Question: When does an undoped GaN cap hold a hole channel?

I have a metal gate on an undoped GaN cap of thickness t_c. Below the cap is an AlGaN barrier of thickness t_b, and below that a GaN buffer with a two-dimensional electron gas (2DEG) at its upper face. The interface between cap and barrier carries negative polarisation charge, which can attract holes. How does the hole density there depend on t_c, and below which cap thickness do the holes vanish? My gate has a hole barrier of 2 V and my cap is 30 nm thick.

Answer

With S the magnitude of the negative interface charge per area, ε the permittivity, φ the hole barrier in volts, E_g the GaN gap and q > 0 the elementary charge, the hole density p_s per area obeys

q p_s = S − εφ/t_c − εE_g/(q t_b),

as long as the right side is positive. If S > εE_g/(q t_b), the holes vanish at and below the critical cap thickness

t_crit = εφ / [S − εE_g/(q t_b)].

The derivation finds the field in each layer from the band edges, then applies Gauss's law at the interface.

Premises and conventions

1. The z axis points from the gate into the crystal. The gate is at z = 0, the cap/barrier interface at z = t_c and the barrier/buffer interface at z = t_c + t_b. Everything is uniform in the plane.

2. All layers have the same permittivity ε. Cap and barrier contain no dopants, no trapped charge and no carriers in their interior, so charge sits in sheets at the interfaces.

3. The field-independent part of the polarisation is the same in the cap and the buffer, and its z component is larger by S in the barrier. A step in polarisation leaves a bound charge equal to minus the step. The upper interface therefore carries −S and the lower one +S.

4. No bias is applied, and the gate, the holes and the 2DEG share one Fermi level E_F.

5. At the gate the GaN valence edge E_V lies qφ below E_F, whatever the value of t_c, with 0 < φ < E_g/q.

6. Each carrier gas is a thin sheet, and its confinement and filling energies are set to zero. Holes are thus present when E_V at z = t_c is pinned at E_F, and absent when it lies below E_F. In the same way, the 2DEG pins the buffer's conduction edge at E_F at z = t_c + t_b.

7. The field in the buffer below the 2DEG is zero.

8. The GaN valence edge follows the electrostatic potential V as E_V = K − qV, with the same constant K in cap and buffer. The AlGaN band offsets thus cancel when one GaN layer is compared with the other.

Write U = E_g/q for the gap expressed in volts. F₁ and F₂ are the z components of the field in cap and barrier. Both are constant within their layers, because there is no charge inside.

Step 1: the field in the cap

Suppose that holes are present. Then

E_V(0) = E_F − qφ and E_V(t_c) = E_F.

The valence edge rises by qφ across the cap, so by premise 8 the potential falls:

V(t_c) − V(0) = −φ.

Since this difference equals −F₁t_c,

F₁ = φ/t_c.

The field in the cap points from the gate towards the holes.

Step 2: the field in the barrier

At the lower interface the 2DEG holds the conduction edge of the buffer at E_F. The valence edge of the buffer is one gap lower, at E_F − qU. The valence edge of the cap at the upper interface is at E_F. Between these two GaN edges the energy falls by qU, so the potential rises:

V(t_c + t_b) − V(t_c) = U.

Since this difference equals −F₂t_b,

F₂ = −U/t_b.

It is the GaN gap that enters here, although the voltage drops across AlGaN, because both pinned edges belong to GaN.

Step 3: Gauss's law at the hole interface

Take a flat box around the interface at z = t_c. It contains the bound charge −S and the hole charge +q p_s per area. With the dielectric response contained in ε, Gauss's law reads

ε(F₂ − F₁) = −S + q p_s.

Inserting the two fields gives

−εU/t_b − εφ/t_c = −S + q p_s,

and therefore

q p_s = S − εφ/t_c − εU/t_b.

This is the stated density, since U = E_g/q. The negative polarisation charge is balanced in three parts: εφ/t_c through the field in the cap, εU/t_b through the field in the barrier, and the rest by holes.

The same law at the lower interface, with zero field in the buffer, gives the electron density n_s:

ε(0 − F₂) = S − q n_s, so q n_s = S − εU/t_b.

While holes are present, n_s does not depend on the cap thickness.

Step 4: the critical thickness

Setting p_s = 0 gives εφ/t_c = S − εU/t_b. A positive solution requires

S > εU/t_b, or equivalently t_b > εU/S.

Under this condition,

t_crit = εφ/(S − εU/t_b),

and the density takes the compact form

q p_s = (S − εU/t_b)(1 − t_crit/t_c).

It rises with t_c and tends to S − εU/t_b for a thick cap. In that limit the hole and electron densities are equal.

If S ≤ εU/t_b, the expression for q p_s is negative for every finite t_c. No cap thickness then gives holes together with the 2DEG.

Step 5: the state below the critical thickness

A negative result for p_s shows that the assumption of a pinned valence edge has failed. To find the state that replaces it, set p_s = 0 and let the valence edge at z = t_c lie qδ below E_F, with δ unknown. Keep the 2DEG for now. The potential differences across cap and barrier become −(φ − δ) and U − δ, so

F₁ = (φ − δ)/t_c and F₂ = −(U − δ)/t_b.

Gauss's law without holes is ε(F₂ − F₁) = −S, which gives

(φ − δ)/t_c + (U − δ)/t_b = S/ε.

Solving for δ,

δ = (φ/t_c + U/t_b − S/ε) / (1/t_c + 1/t_b).

The definition of t_crit means that S/ε − U/t_b = φ/t_crit. Hence

δ = φ(1/t_c − 1/t_crit) / (1/t_c + 1/t_b).

The denominator is positive, so the sign of δ is decided by the cap thickness:

• For t_c < t_crit, δ > 0. The valence edge lies below E_F, and the interface is empty of holes, as assumed.
• For t_c = t_crit, δ = 0. The edge just reaches E_F and p_s = 0.
• For t_c > t_crit, δ < 0. The edge would lie above E_F without holes, which contradicts premise 6. Holes must be present, and Step 3 applies.

Two checks complete the case t_c < t_crit. First, without the term −S/ε, the expression for δ would be a weighted mean of φ and U. Since φ < U and S > 0, it follows that δ < U. The conduction edge of the cap at the interface is then q(U − δ) above E_F, so no electrons collect there. Second, Gauss's law at the lower interface now gives

q n_s = S − ε(U − δ)/t_b,

which is larger than S − εU/t_b and hence positive. The 2DEG is still present, as assumed. Thinning the cap below t_crit removes the holes and leaves the electrons.

Numerical illustration

The gate barrier φ = 2 V and the cap thickness t_c = 30 nm are those of the question. The other inputs are assumed parameters of a model structure: relative permittivity 10, gap E_g = 3.4 eV, polarisation charge S = 0.03 C/m² and barrier thickness t_b = 20 nm. The results belong to this model.

Condition for holes: εU/S = 10.0 nm, which is less than t_b, so a critical cap thickness exists.

Charge balanced through the cap field: εφ/t_c = 0.00590 C/m².

Charge balanced through the barrier field: εU/t_b = 0.0151 C/m².

Charge left for the holes: q p_s = 0.00905 C/m².

Dividing by q gives the hole density

p_s = 5.65 × 10¹² cm⁻².

The electron density below the barrier is n_s = 9.33 × 10¹² cm⁻².

The critical cap thickness is

t_crit = 11.8 nm.

The 30 nm cap is thicker than this, so the model structure has a hole channel at zero bias.

The hole density stays at zero up to t_crit and then rises, steeply at first and more slowly for thicker caps. It is plotted against t_c together with the electron density, for fixed φ = 2 V, t_b = 20 nm, S = 0.03 C/m², E_g = 3.4 eV and relative permittivity 10. The electron density falls as the cap thickens towards t_crit and is constant beyond it, where the hole density slowly approaches it from below.

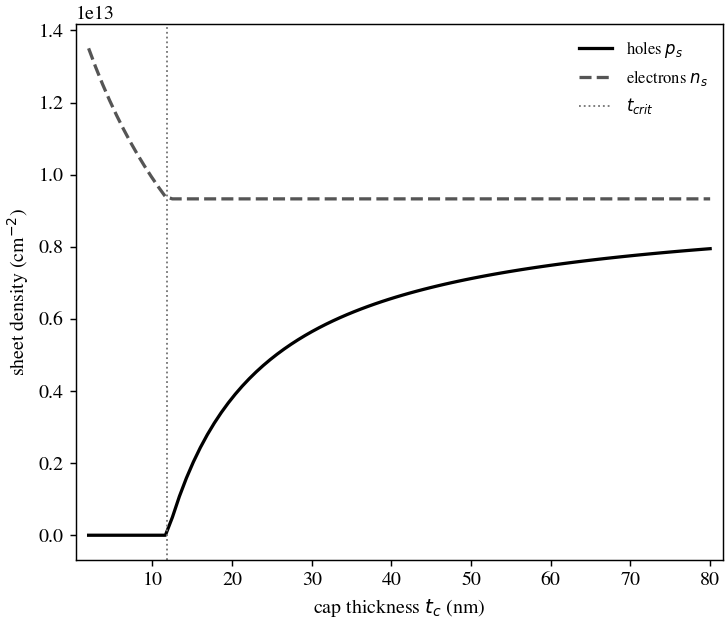

